Reading a light spot's position from two currents: the lateral-effect position-sensitive detector

A lateral-effect detector is a photodiode whose top layer also serves as a resistive current divider. The problems below take a strip with two end contacts from its layer equation to its position formula, its response to extended spots and its settling time. The last problem applies the results to an InGaAs strip at 1550 nm.

Conventions

The strip runs from contact 1 at x = 0 to contact 2 at x = L and has width w. Its top layer is p-type with sheet resistance Rs, in ohms per square. The n-side below is an equipotential at V = 0. Both contacts span the full width, and amplifier inputs hold them at V = 0. The side edges carry no current.

V is the potential of the p-layer, so V > 0 is forward bias. The currents I1 and I2 count as positive when they leave the strip through contacts 1 and 2. Light produces a photocurrent density j that enters the p-layer from the junction. The offset from the centre is u = s − L/2 for a spot at x = s, positive towards contact 2.

Problem 1. The layer equation

The junction obeys the ideal diode law with saturation current density J0, and q|V| ≪ kT everywhere. Find the steady-state equation for V along the strip, and identify its characteristic length.

Solution

The dark current density that leaves the layer through the junction is J0[exp(qV/kT) − 1]. To first order in V this is V/R0A, where

R0A = kT/(qJ0)

is the zero-bias resistance-area product.

The sheet current per unit width in the x direction is −(1/Rs) ∂V/∂x, and the same law holds across the width. In steady state, the divergence of the sheet current equals the current density supplied by the junction:

−(1/Rs)(∂²V/∂x² + ∂²V/∂y²) = j − V/R0A.

Now average over the width. The y term integrates to the difference of ∂V/∂y between the two side edges, which is zero because no current crosses them. From here on V denotes the average over the width, and g(x) is the photocurrent per unit length, that is, j integrated over the width. The result is the linearised Lucovsky equation with its source term:

V'' = V/Λ² − (Rs/w) g(x), with Λ² = R0A/Rs.

Λ is the leakage length. A larger R0A or a smaller Rs makes it longer.

Problem 2. Two currents from a narrow spot

A narrow spot at x = s delivers a total photocurrent I0. Find V(x), I1 and I2.

Solution

Away from the spot, V'' = V/Λ². The solution that vanishes at contact 1 is proportional to sinh(x/Λ), and the one that vanishes at contact 2 is proportional to sinh((L − x)/Λ).

Two conditions at x = s fix the amplitudes. V is continuous, and integration of the layer equation across the spot gives a drop in slope:

V'(s−) − V'(s+) = Rs I0/w.

Both conditions are met by

V(x) = (I0 Rs Λ/w) sinh((L − s)/Λ) sinh(x/Λ)/sinh(L/Λ) for x ≤ s,

V(x) = (I0 Rs Λ/w) sinh(s/Λ) sinh((L − x)/Λ)/sinh(L/Λ) for x ≥ s.

To check the slope condition, add the two slope magnitudes at x = s. The sum contains

sinh((L − s)/Λ) cosh(s/Λ) + cosh((L − s)/Λ) sinh(s/Λ) = sinh(L/Λ),

which cancels the denominator and leaves Rs I0/w.

The contact currents are I1 = (w/Rs) V'(0) and I2 = −(w/Rs) V'(L). Hence

I1 = I0 sinh((L − s)/Λ)/sinh(L/Λ),

I2 = I0 sinh(s/Λ)/sinh(L/Λ),

and their ratio is

I2/I1 = sinh(s/Λ)/sinh((L − s)/Λ).

I0 has dropped out of the ratio, so the ratio depends on the spot position and not on the optical power. The potential rises from contact 1 to the spot and falls from there to contact 2. If the light is uniform across the width, the local potential equals this average, and the peak V(s) is therefore the place to test the condition q|V| ≪ kT.

Problem 3. From currents to position

Form the normalised difference r = (I2 − I1)/(I1 + I2). Solve it for u, take the limit Λ ≫ L, and find the leading error that this limit makes.

Solution

Write a = s/Λ and b = (L − s)/Λ. Then (a + b)/2 = L/(2Λ) and (a − b)/2 = u/Λ. The sum-to-product identities are

sinh a − sinh b = 2 cosh((a + b)/2) sinh((a − b)/2),

sinh a + sinh b = 2 sinh((a + b)/2) cosh((a − b)/2).

Their quotient gives

r = tanh(u/Λ)/tanh(L/(2Λ)),

which inverts to

u = Λ artanh[r tanh(L/(2Λ))].

The second identity also gives the collected total:

I1 + I2 = I0 cosh(u/Λ)/cosh(L/(2Λ)).

For a spot between the contacts |u| < L/2, so the sum is smaller than I0. The missing part flows back through the junction.

For Λ ≫ L each tanh may be replaced by its argument, and the position formula becomes linear:

u = (L/2)(I2 − I1)/(I1 + I2).

To find the error of this formula, keep one more term, tanh z ≈ z − z³/3, in both places. The linear formula then returns

(L/2) r ≈ u + u(L²/4 − u²)/(3Λ²).

The added term has the sign of u, so to this order leakage makes the linear formula place the spot too far from the centre. The error vanishes at the centre and at both contacts. Setting the derivative of u(L²/4 − u²) to zero gives L²/4 = 3u², or |u| = L/(2√3). The largest error is then

δmax = L³/(36√3 Λ²).

Doubling the length at fixed Λ multiplies this error by eight.

The plot below shows the reading (L/2) r of the linear formula against the true offset u, both in units of L, with r taken from the full tanh expression for Λ = L/2, L/5 and L/10 and in the limit Λ ≫ L. As Λ gets shorter, the reading bends away from the straight line towards the nearer contact, but it remains correct at the centre and at both contacts.

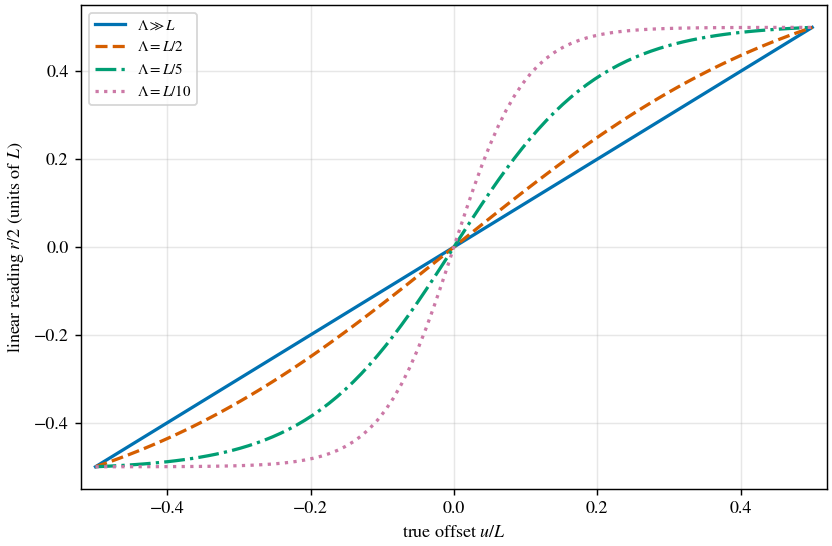

Problem 4. Spots of any shape

Replace the narrow spot by an arbitrary photocurrent profile g(x) on the strip. Show that for Λ ≫ L the linear formula returns the centroid of g. Then find what a weak reflection does to the reading, and what remains true when Λ is comparable to L.

Solution

In the limit Λ ≫ L the leakage term drops out and V'' = −(Rs/w) g. Multiply by x and integrate from 0 to L. Integration by parts turns the left side into

∫ x V'' dx = L V'(L) − V(L) + V(0) = L V'(L),

because V vanishes at both contacts. With I2 = −(w/Rs) V'(L) this becomes

L I2 = ∫ x g(x) dx.

Integration of V'' = −(Rs/w) g without the factor x gives I1 + I2 = ∫ g(x) dx. Therefore

(L/2)(I2 − I1)/(I1 + I2) = L I2/(I1 + I2) − L/2 = ∫ x g dx/∫ g dx − L/2.

The right side is the offset of the photocurrent centroid from the centre. No property of the shape was used. If the quantum efficiency is uniform along the strip, this is also the centroid of the absorbed light.

Suppose a reflection carries a fraction f of the total photocurrent and lands a distance d from the main spot, with d positive towards contact 2. The centroid then lies at

(1 − f)s + f(s + d) = s + f d,

so the reading moves by f d.

When Λ is comparable to L, the layer equation is still linear, and the currents of Problem 2 may be summed over the profile. Consider a profile symmetric about s that lies wholly on the strip. Two equal slices at s + y and s − y contribute to I2 in proportion to

sinh((s + y)/Λ) + sinh((s − y)/Λ) = 2 sinh(s/Λ) cosh(y/Λ).

Their contribution to I1 contains the same factor cosh(y/Λ), multiplied by 2 sinh((L − s)/Λ). Summed over all slices, the common factor cancels from I2/I1. A symmetric spot thus gives the same ratio as a narrow one at its centre, for any Λ.

Problem 5. The slowest time constant

The junction has a capacitance per area c that does not depend on V, and the photocurrent follows the light without delay. Find the decay times of the layer potential after the light is switched off.

Solution

Charging the junction takes a current density c ∂V/∂t from the layer. Without light, the current balance is

c ∂V/∂t = (1/Rs) ∂²V/∂x² − V/R0A.

The functions sin(nπx/L) with n = 1, 2, 3, … vanish at both contacts. Inserting sin(nπx/L) exp(−t/τn) gives

1/τn = [n²π²/L² + 1/Λ²]/(Rs c).

Let R = Rs L/w be the end-to-end resistance of the layer and C = c w L the total capacitance. Their product is RC = Rs c L², so

τn = RC/(n²π² + L²/Λ²).

The slowest mode is n = 1. For Λ ≫ L its time constant is

τ1 = RC/π².

The width cancels from RC, so τ1 grows as L² at fixed Rs and c.

Problem 6. How long must the light stay on?

A narrow spot is switched on at t = 0 on a strip with Λ ≫ L. Find how the position reading approaches its final value.

Solution

Start with the opposite event, switching off a spot that has been on for a long time. In the limit Λ ≫ L the initial profile is a triangle with its peak at s:

V = I0 Rs x(L − s)/(wL) for x ≤ s,

V = I0 Rs s(L − x)/(wL) for x ≥ s.

Its sine coefficients are

bn = 2 I0 Rs L sin(nπs/L)/(w n²π²).

The slopes at the contacts give the decaying currents

I1(t) = I0 Σ [2/(nπ)] sin(nπs/L) exp(−t/τn),

I2(t) = I0 Σ (−1)^(n+1) [2/(nπ)] sin(nπs/L) exp(−t/τn).

Odd modes contribute equally to both currents, so they appear in the sum and cancel in the difference. Even modes do the opposite. The sum therefore settles with τ1, while the slowest term in the difference has τ2 = τ1/4.

By linearity, the response to switching on is the steady state minus this decay. Keep the slowest term, n = 1. The difference then has its final value, while the sum is

I1 + I2 ≈ I0[1 − (4/π) sin(πs/L) exp(−t/τ1)].

The sum is still too small, so the linear formula overestimates the offset. To first order, the relative excess at time t is

ε = (4/π) sin(πs/L) exp(−t/τ1).

The time after which the excess has fallen to a chosen ε is

t = τ1 ln[4 sin(πs/L)/(πε)].

Problem 7. An InGaAs strip at 1550 nm

An InGaAs strip has L = 5 mm and w = 1 mm and works at 300 K. Light of vacuum wavelength 1550 nm is focused to a narrow line, uniform across the full width. The readings are I1 = 70 nA and I2 = 130 nA.

The strip is a model with these assumed parameters: R0A = 10⁵ Ω cm², Rs = 5000 Ω per square, c = 10 nF/cm² and quantum efficiency η = 0.8. The results below belong to this model.

(a) Where is the line?
(b) What optical power does it carry, and is the linearised diode law justified?
(c) How far would a reflection with 5 percent of the photocurrent, landing 2 mm from the main line, move the reading?
(d) How long must the light be on before the relative excess of the offset is down to 0.1 percent?
(e) Which R0A keeps the leakage error of the linear formula below 0.01 mm everywhere on the strip?

Solution

(a) The leakage length is Λ = √(R0A/Rs) = 44.7 mm, which is 8.94 times L. The normalised difference is r = 0.300, and the linear formula gives

u = (L/2) r = 0.750 mm,

on the side of contact 2. The inverted tanh formula of Problem 3 gives 0.7493 mm, so the linear reading is too far out by 710 nm. The largest such error along the strip is δmax = 1000 nm.

(b) The collected total from Problem 3 gives the photocurrent:

I0 = (I1 + I2) cosh(L/(2Λ))/cosh(u/Λ) = 200.3 nA.

Each absorbed photon that counts towards η delivers one elementary charge. With λ the vacuum wavelength and h and c₀ the Planck constant and the speed of light, the optical power is

P = I0 h c₀/(η q λ) = 200 nW.

The peak potential follows from Problem 2:

V(s) = (I0 Rs Λ/w) sinh(s/Λ) sinh((L − s)/Λ)/sinh(L/Λ) = 1.14 mV.

In units of kT/q this is v = 0.0440. The ideal diode law exceeds its linear form by the factor (exp v − 1)/v. At the peak the excess is 2.2 percent, and it is smaller everywhere else because the factor grows with v. The linearised law is therefore justified to this accuracy.

(c) The reading moves by f d = 0.100 mm towards the reflection. This is larger than the largest leakage error from part (a). For this strip, suppressing such a reflection improves the reading more than correcting for leakage does.

(d) The layer resistance is R = 2.50 × 10⁴ Ω and the total capacitance is C = 500 pF. The slowest time constant is

τ1 = RC/π² = 1270 ns.

Leakage shortens it by 0.13 percent, according to the full expression of Problem 5. With s/L = 0.650, the settling formula of Problem 6 gives

t = 8910 ns,

or 7.03 time constants.

(e) Setting δmax equal to the allowed error δ and inserting Λ² = R0A/Rs gives the smallest permitted value to leading order:

R0A = Rs L³/(36√3 δ) = 1.00 × 10⁴ Ω cm².

The assumed R0A is 9.98 times this value. The model strip can lose that factor in R0A before the linear formula exceeds the allowed error.